\section{Spinning sidebands from carousel symmetry}

\subsection*{Model}
Take one uncoupled spin $1/2$, a model $^{29}$Si site in a silicate gate dielectric, whose axial chemical-shift tensor has an assumed anisotropy $\delta/2\pi=3$~kHz. We keep the secular interaction and omit relaxation. Measured from the isotropic shift, the precession frequency is $\omega=\delta P_2(\cos\theta)$, with $\theta$ the angle between tensor axis and field. The signal is $s(t)=\exp(i\int_0^t\omega\,dt')$.

The rotor turns at angular frequency $\omega_r$ about an axis inclined to the field by $\theta_M$, where $\cos\theta_M=1/\sqrt3$. In the rotor frame the tensor axis has polar angle $\beta$; its azimuth, counted from the projection of the field, is $\phi=\omega_rt+\gamma$. Inserting $\cos\theta=\cos\beta\cos\theta_M+\sin\beta\sin\theta_M\cos\phi$ gives
\begin{equation}
\omega=\sum_{m=\pm1,\pm2}w_me^{im\phi},\qquad
w_{\pm1}=\frac{\delta\sin2\beta}{2\sqrt2},\qquad
w_{\pm2}=\frac{\delta\sin^2\beta}{4}.
\end{equation}

\subsection*{Carousel average}
For any coefficients with $w_{-m}=w_m^*$, define the real phase $\xi$ and the Fourier coefficients $F_N$ by
\begin{equation}
\xi(\phi)=\sum_{m\neq0}\frac{w_me^{im\phi}}{im\omega_r},\qquad
e^{i\xi(\phi)}=\sum_NF_Ne^{iN\phi}.
\end{equation}
Then
\begin{equation}
s(t)=e^{i\xi(\omega_rt+\gamma)}e^{-i\xi(\gamma)}
=\sum_{N,N'}F_NF_{N'}^*\,e^{i(N-N')\gamma}e^{iN\omega_rt}.
\end{equation}
A carousel is a set of sites that differ by a uniformly distributed $\gamma$. Averaging over it removes the terms $N'\neq N$, so the line at $N\omega_r$ has intensity
\begin{equation}\label{eq:hb-I}
I_N=\langle|F_N|^2\rangle\ge0,\qquad\sum_NI_N=1,
\end{equation}
where the brackets average over the remaining orientation angles. The sum rule is Parseval's theorem for $|e^{i\xi}|=1$.

\subsection*{Closed form}
With $x=\delta/\omega_r$, the model has $\xi=a\sin\phi+b\sin2\phi$, and the Jacobi--Anger expansion yields
\begin{equation}\label{eq:hb-F}
F_N=\sum_kJ_{N-2k}(a)J_k(b),\qquad
a=\frac{x\sin2\beta}{\sqrt2},\qquad b=\frac{x\sin^2\beta}{4}.
\end{equation}
For the single carousel $\beta=\pi/2$, $a=0$ and odd lines vanish. One site contributes the complex amplitude $J_k(b)e^{i(2k\gamma-b\sin2\gamma)}$ to line $2k$; its $\gamma$ average is $I_{2k}=J_k^2(x/4)$, real and non-negative.

The plot below shows the intensities $F_N^2$ of a single carousel, from Eq.~\eqref{eq:hb-F}, against $\beta$ at $\omega_r/2\pi=1.5$~kHz ($x=2.0$). The centreband holds all the intensity at $\beta=0$ and is weakest near $\beta=\pi/4$, where the first sidebands are strongest. Between the end points $N=-1$ exceeds $N=+1$ and $N=+2$ exceeds $N=-2$; at $\beta=\pi/2$ the first sidebands vanish and the second sidebands meet at 5.87\%.

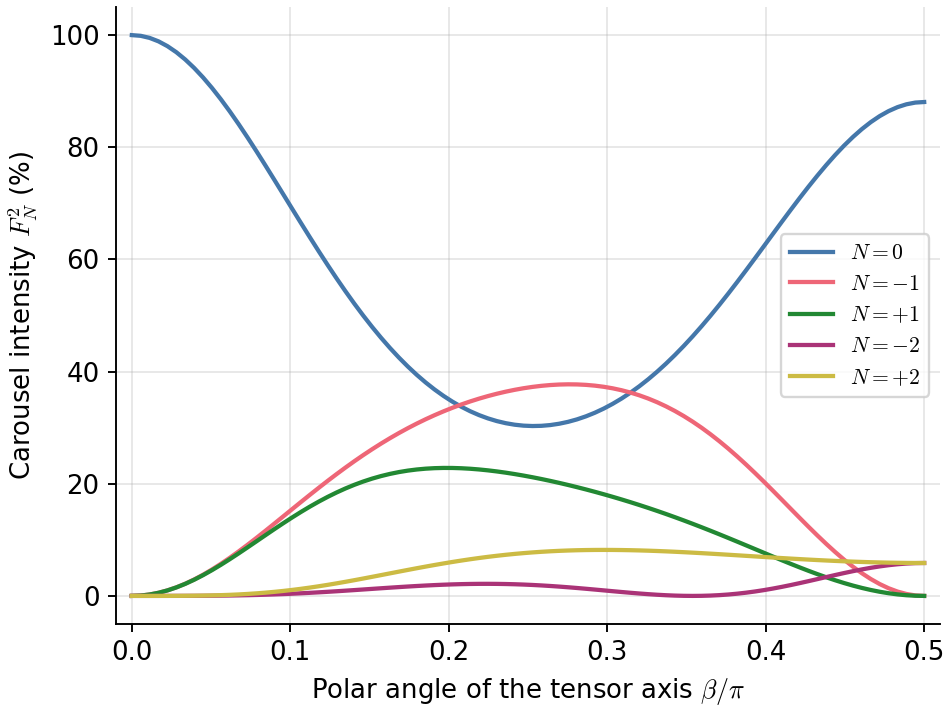

For an isotropic powder, $F_N^2$ is symmetric about $\beta=\pi/2$, so
\begin{equation}\label{eq:hb-powder}
I_N=\int_0^{\pi/2}F_N^2\sin\beta\,d\beta .
\end{equation}
Through second order in $x$, $F_{\pm1}=\pm a/2-ab/4$ and $F_{\pm2}=\pm b/2+a^2/8$, while lines with $|N|\ge3$ have intensity $O(x^4)$. The averages $\langle a^2\rangle=4x^2/15$, $\langle b^2\rangle=x^2/30$ and $\langle a^2b\rangle=4x^3/105$, with the sum rule, give up to $O(x^4)$
\begin{equation}\label{eq:hb-series}
I_{\pm1}=\frac{x^2}{15}\mp\frac{x^3}{105},\qquad
I_{\pm2}=\frac{x^2}{120}\pm\frac{x^3}{210},\qquad
I_0=1-\frac{3x^2}{20}.
\end{equation}

\subsection*{Comparison with a general tensor}
For arbitrary asymmetry, $w_m=d^{(2)}_{m0}(\theta_M)A_m$, with $A_m$ the rotor-frame spherical components of the anisotropic shift. Orthogonality of the Wigner matrices makes each powder average $\langle|A_m|^2\rangle$ equal to the static second moment $M_2$. The squares of $d^{(2)}_{m0}(\theta_M)$ are $0$, $1/3$ and $1/6$ for $|m|=0,1,2$. Since $F_N=w_N/(N\omega_r)+O(\omega_r^{-2})$ for $N\neq0$, Eq.~\eqref{eq:hb-I} gives, through order $\omega_r^{-2}$,
\begin{equation}\label{eq:hb-fast}
I_{\pm1}=\frac{M_2}{3\omega_r^2},\qquad
I_{\pm2}=\frac{M_2}{24\omega_r^2},\qquad
I_0=1-\frac{3M_2}{4\omega_r^2}.
\end{equation}
The model has $M_2=\delta^2\langle P_2^2\rangle=\delta^2/5$, so Eqs.~\eqref{eq:hb-series} and \eqref{eq:hb-fast} agree at this order.

\begin{table}[ht]
\centering
\caption{Model intensities in percent, with Eq.~\eqref{eq:hb-F} summed over $|k|\le5$.}\label{tab:hb}
\begin{tabular}{rccccc}
\hline
 & \multicolumn{3}{c}{$\omega_r/2\pi=1.5$ kHz} & \multicolumn{2}{c}{$\omega_r/2\pi=15$ kHz}\\
$N$ & $\beta=\pi/2$ & Eq.~\eqref{eq:hb-powder} & Eq.~\eqref{eq:hb-fast} & Eq.~\eqref{eq:hb-powder} & Eq.~\eqref{eq:hb-fast}\\
\hline
$-2$ & 5.87 & 1.89 & 3.33 & 0.0297 & 0.0333\\
$-1$ & 0 & 23.04 & 26.67 & 0.2732 & 0.2667\\
$0$ & 88.07 & 55.26 & 40.00 & 99.4018 & 99.4000\\
$1$ & 0 & 12.35 & 26.67 & 0.2580 & 0.2667\\
$2$ & 5.87 & 6.27 & 3.33 & 0.0372 & 0.0333\\
\hline
\end{tabular}
\end{table}

At 1.5~kHz ($x=2.0$), Eq.~\eqref{eq:hb-fast} underestimates the powder centreband (Table~\ref{tab:hb}), and lines with $|N|\ge3$ carry 1.2\%. At 15~kHz ($x=0.20$), the cubic terms of Eq.~\eqref{eq:hb-series} account for the inequality of the first sidebands: $I_{-1}-I_{+1}$ is 0.01519\%, against $2x^3/105=0.01524$\%.